Question: How long must an SRAM bank sleep on a floating rail before it saves energy?

A PMOS header connects the internal supply rail of my SRAM bank to V_DD. In drowsy mode the header is switched off, the rail floats and sags through the leakage of the cells, and the header is switched on again before the data are lost. Each sleep cycle costs a control energy E_g for driving the header gate. Is the break-even time simply E_g divided by the leakage power? And must I subtract a further energy for recharging the rail? My case is a 1 Mbit bank with a large header and therefore a high E_g.

Answer:

Dividing E_g by the leakage power gives too short a time, because the cells go on leaking during sleep, from the charge stored on the rail. The supply replaces that charge on waking. Once this is counted, the net saving for a sleep of length t is

S(t) = G V_DD² [t − τ(1 − e^(−t/τ))] − E_g,  τ = C/G,

and for t ≪ τ the break-even time is √(2 C E_g)/(G V_DD). The recharge is already inside the bracket, so it must not be subtracted again.

PREMISES

1. The rail has a constant capacitance C to ground, and V is its voltage.
2. The idle cells draw a leakage current G V from the rail, with constant G.
3. The header has no voltage drop when on and carries no current when off. Its gate couples no charge onto the rail.
4. Waking takes so little time that leakage during the recharge is counted as zero.
5. E_g is the supply energy for one off-on cycle of the header gate and its drivers. It does not depend on t and does not contain the recharge of the rail.
6. The cells keep their data as long as V ≥ V_h, the hold voltage.

"Saving" means energy drawn from the supply at V_DD, compared with a bank that stays awake for the same time t.

STEP 1: THE RAIL DURING SLEEP

With the header off, the leakage current comes from the rail capacitance:

C dV/dt = −G V,  V(0) = V_DD.

The solution is

V(t) = V_DD e^(−t/τ),  τ = C/G.   (1)

STEP 2: WHAT THE SUPPLY DELIVERS

An awake bank draws the current G V_DD at the voltage V_DD, so in the time t it takes

E_awake = G V_DD² t.   (2)

A sleeping bank takes nothing through the header until it wakes. Then the supply must restore the charge C[V_DD − V(t)]. This charge leaves a source at V_DD, so the energy is the charge times V_DD:

E_recharge = C V_DD [V_DD − V(t)] = C V_DD² (1 − e^(−t/τ)).   (3)

The net saving is E_awake − E_recharge − E_g. With C = Gτ this becomes

S(t) = G V_DD² [t − τ(1 − e^(−t/τ))] − E_g.   (4)

The term with τ is the recharge energy (3).

STEP 3: A CHECK BY COUNTING HEAT

The same result must follow from the heat produced in the two cases. Awake, the leakage paths dissipate G V_DD² t. Asleep, they dissipate

∫₀ᵗ G V² dt′ = ½ C [V_DD² − V(t)²],

which is the energy lost by the capacitor. During the recharge the header carries the charge C dV across the voltage V_DD − V and dissipates

∫ C (V_DD − V) dV = ½ C [V_DD − V(t)]²,

with the integral running from V(t) to V_DD. This holds for any shape of the header's current-voltage curve. The two sleep losses add up to

½ C [V_DD − V(t)] [V_DD + V(t) + V_DD − V(t)] = C V_DD [V_DD − V(t)],

which is (3) again. The heat in the header is thus part of the recharge energy already counted.

STEP 4: THE BREAK-EVEN TIME

Measure time in units of τ and the control energy in units of C V_DD²:

x = t/τ,  ε = E_g/(C V_DD²).

Since G V_DD² τ = C V_DD², the condition S = 0 reads

f(x) = ε,  where f(x) = x − 1 + e^(−x).   (5)

Here f(0) = 0, f′(x) = 1 − e^(−x) > 0 for x > 0, and f grows without bound. Hence there is one positive root x_b for each ε > 0. Shorter sleeps lose energy and longer ones save it.

To find the root, set y = x − 1 − ε. Equation (5) becomes y = −e^(−x) = −e^(−1−ε) e^(−y), or

y e^y = −e^(−(1+ε)).

For x > 0, y = −e^(−x) lies between −1 and 0, which selects the principal branch W₀ of the Lambert function. Therefore

t_b = τ [1 + ε + W₀(−e^(−(1+ε)))].   (6)

STEP 5: SHORT SLEEPS

For small x, e^(−x) = 1 − x + x²/2 − x³/6 + …, so

f(x) = x²/2 − x³/6 + …   (7)

The linear terms cancel: to first order in t, the recharge returns all the energy that the open header seemed to save. What remains is due to the lower leakage current of the sagging rail. Keeping the quadratic term gives x = √(2ε), or

t₀ = τ √(2ε) = √(2 C E_g)/(G V_DD).   (8)

Two inequalities show what this requires. For x > 0, 1 − e^(−x) < x; integration from 0 gives f(x) < x²/2. This says 1 − e^(−x) > x − x²/2, and a second integration gives f(x) > x²/2 − x³/6. So:

• The quadratic term overstates f by less than the fraction x/3 of x²/2. Formula (8) therefore needs t_b ≪ τ, which means E_g ≪ C V_DD².
• Since ε = f(x_b) < x_b²/2, the true break-even time is longer than t₀.

The next term follows by inserting x = s + a s², with s = √(2ε), into x²/2 − x³/6 = s²/2. The terms in s³ give a = 1/6, and hence

t_b ≈ t₀ + t₀²/(6τ) = t₀ + E_g/(3 G V_DD²).   (9)

The quotient E_g/(G V_DD²) from the question corresponds to x = ε. It is also too short, because f(x) < x for x > 0.

STEP 6: THE DATA MUST SURVIVE UNTIL BREAK-EVEN

By (1), the rail reaches V_h at

t_h = τ ln(V_DD/V_h).   (10)

Because f increases with x, break-even comes no later than t_h if ε ≤ f(t_h/τ), that is, if

E_g ≤ C V_DD² [ln(V_DD/V_h) − 1 + V_h/V_DD].   (11)

If E_g exceeds this bound, no sleep that ends by t_h saves energy. A large header can therefore defeat the scheme through its E_g, however long the bank is idle.

NUMERICAL ILLUSTRATION: A MODEL 1 Mbit BANK

Take 2²⁰ cells at V_DD = 0.8 V. The following model parameters are assumed:

• rail capacitance per cell: 0.2 fF
• leakage current per cell at V_DD: 50 pA
• control energy per sleep cycle, set high for a large header: E_g = 20 pJ
• hold voltage: V_h = 0.4 V

For the whole bank this gives

C = 210 pF
G = 65.5 µA/V
τ = C/G = 3.20 µs
C V_DD² = 134 pJ
ε = 0.149

The times are

E_g/(G V_DD²) = 0.477 µs (recharge left out)
t₀ = 1.75 µs (short-sleep formula (8))
t₀ + E_g/(3 G V_DD²) = 1.91 µs (with the next term, (9))
t_b = 1.92 µs (full solution (6))

The short-sleep formula is 9.1 percent below the full solution.

The energy balance at t_b is

awake bank: 80.6 pJ
recharge of the rail: 60.6 pJ
header control: 20 pJ

and the last two add up to the first.

At break-even the rail has sagged to 0.439 V, still above V_h. It reaches V_h at t_h = 2.22 µs. The bound (11) is 25.9 pJ, so the assumed E_g satisfies it. In this model, sleeps longer than 1.92 µs and no longer than 2.22 µs save energy with the data intact, and the largest net saving per cycle, reached at t_h, is 5.92 pJ.

The full break-even time t_b is compared with the short-sleep formula t₀ and the quotient E_g/(G V_DD²) as E_g varies, with V_DD = 0.8 V, C = 210 pF, G = 65.5 µA/V and V_h = 0.4 V held fixed. Both estimates are too short, and the short-sleep formula falls further below t_b as E_g grows. The full solution crosses the line at t_h where E_g = 25.9 pJ; beyond that, the rail falls below V_h before break-even.

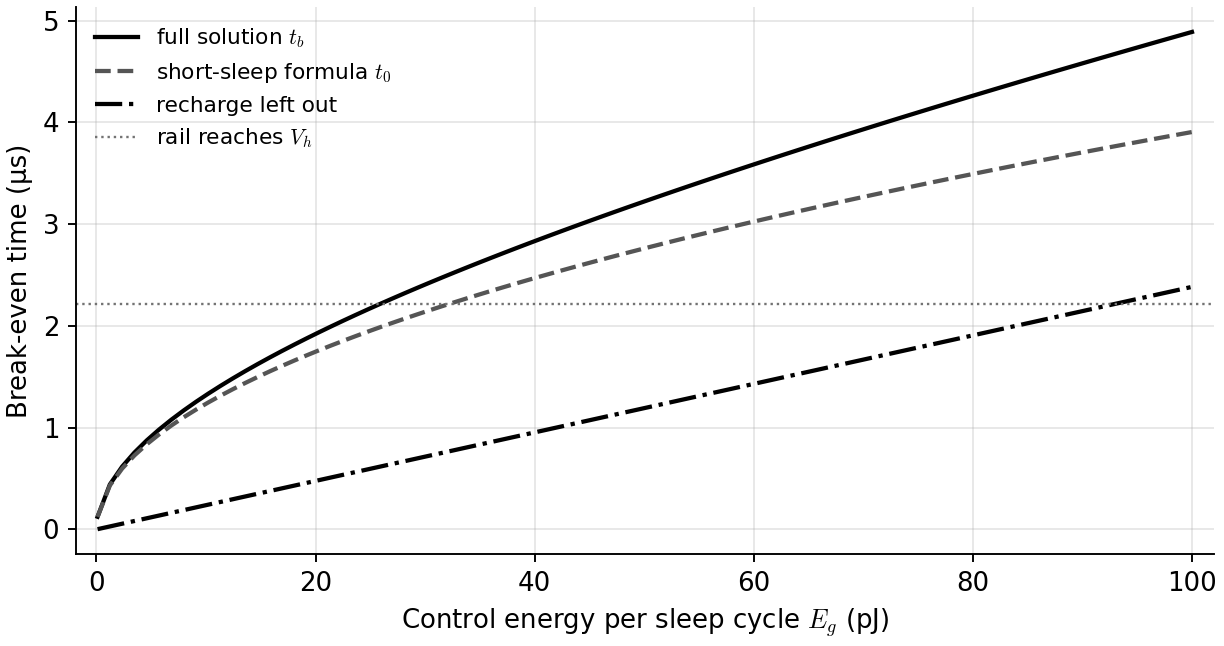

